Image-dipole polarisability: dropping the assumption of a uniform image field

Premises. A neutral sphere of radius a and relative permittivity ε lies in vacuum, centred at height h ≥ a above a flat substrate of relative permittivity εs. Both media are homogeneous and isotropic. Fields are quasistatic and vary as exp(−iωt). The driving field E, incident plus reflected, is uniform. The isolated sphere has p = ε₀AE, with A = 4πa³(ε − 1)/(ε + 2). Define b = (εs − 1)/(εs + 1).

1. Where the assumption enters

The image dipole, at distance 2h, is bp for normal E and −bp for parallel E. Its field at the centre is bp/(16πε₀h³) or bp/(32πε₀h³). Adding this to E gives

A⊥ = A/[1 − Ab/(16πh³)],  A∥ = A/[1 − Ab/(32πh³)].

This step treats the image field as uniform across the sphere. Its gradient, however, induces a quadrupole, whose image acts back on the dipole.

2. Coupled multipoles

Put the origin at the centre, with z upward. Take m = 0 for normal and m = 1 for parallel E, with P₁¹ = sin θ. An applied potential Cₗ rˡ Pₗᵐ(cos θ) cos mφ induces Bₗ r^(−l−1) Pₗᵐ(cos θ) cos mφ outside the sphere. Continuity of potential and normal displacement gives

Bₗ = −βₗ a^(2l+1) Cₗ,  βₗ = l(ε − 1)/(lε + l + 1).

By the same conditions, the substrate returns −b times the mirror image of the induced potential. Mirroring contributes (−1)^(l+m). At small distance ρ from the axis, image l varies as ρᵐ(2h + z)^(−l−m−1), and Pₗ¹ → l(l + 1)(sin θ)/2. Binomial expansion in z then gives, summing over l ≥ 1,

Cₙ = −Eδₙ₁ − b Σₗ (−1)^(l+n) Gₙₗ Bₗ/(2h)^(l+n+1),

Gₙₗ = (l + n)!/[(l − m)!(n + m)!].

With s = a/(2h) and uₗ = (−1)^(l+1) Bₗ/a^(l+2),

uₙ = βₙ[Eδₙ₁ + b Σₗ Gₙₗ s^(l+n+1) uₗ],  p = 4πε₀a³u₁.  (1)

3. First correction

To lowest order, u₂ = β₂bG₂₁s⁴u₁. Insert this in the equation for u₁. The values of (G₁₁, G₁₂, G₂₁) are (2, 3, 3) for m = 0 and (1, 3, 1) for m = 1, so

A⊥ = A/[1 − 2β₁bs³ − 9β₁β₂b²s⁸],

A∥ = A/[1 − β₁bs³ − 3β₁β₂b²s⁸].  (2)

Since A = 4πa³β₁, the s³ terms reproduce part 1. The s⁸ terms are the first correction. Multipole n ≥ 2 first enters at order s^(2n+4), so the octupole follows at s¹⁰.

4. Size

Model an alumina sphere on tungsten at λ = 355 nm by a sphere of diameter 25 nm in contact (s = 1/2), with assumed permittivities ε = 3 and εs = 5 + 20i. The results are this model's. The quasistatic premise is kept: with k = 2π/λ, it treats 2kh = 0.44 and |√εs|kh = 1.0 as zero.

Here β₁ = 0.400, β₂ = 0.444 and b = 0.972 + 0.092i. Let Δ be the relative increase of the polarisability's modulus over the image-dipole value.

Quantity | Normal | Parallel
Image-dipole value of the modulus, divided by A | 1.108 | 1.051
Modulus of s⁸ term over s³ term | 6.1 % | 4.1 %
Δ from (2) | 0.65 % | 0.21 %
Δ from (1), solved with 16 multipoles | 1.5 % | 0.47 %

Using 12 multipoles changes the last row by less than one part in a hundred. At contact the quadrupole term thus supplies 43 % (normal) and 44 % (parallel) of the multipole correction.

Reducing the system (1) to the first correction (2) becomes more accurate as the sphere is lifted from the substrate. The plot shows Δ against h/a, starting at contact, from (2) and from (1) solved with 12 multipoles, for ε = 3 and εs = 5 + 20i. For both field directions Δ falls steeply with height, and (2) approaches the multipole result from below as the higher orders die away.

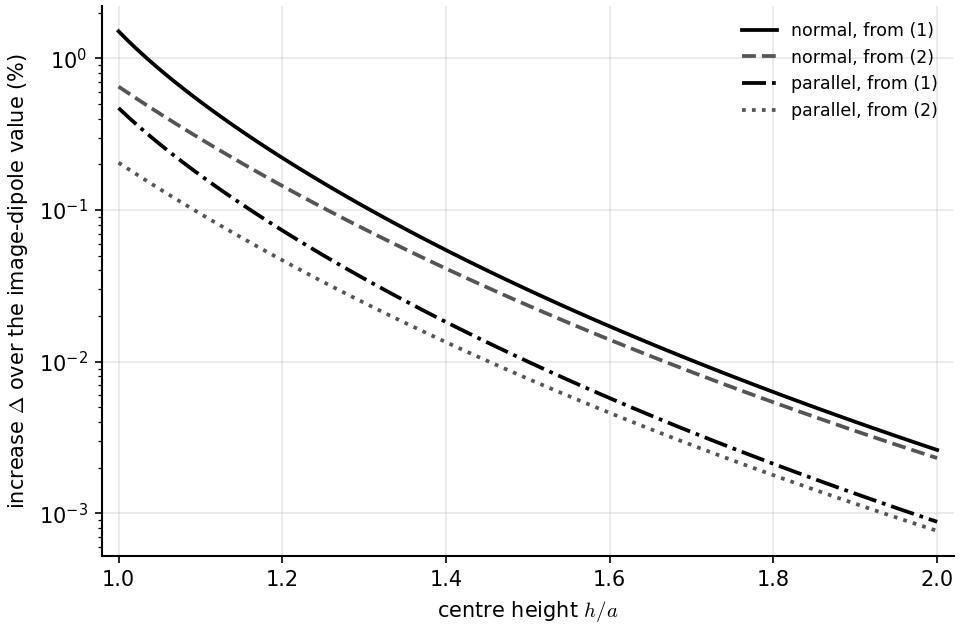

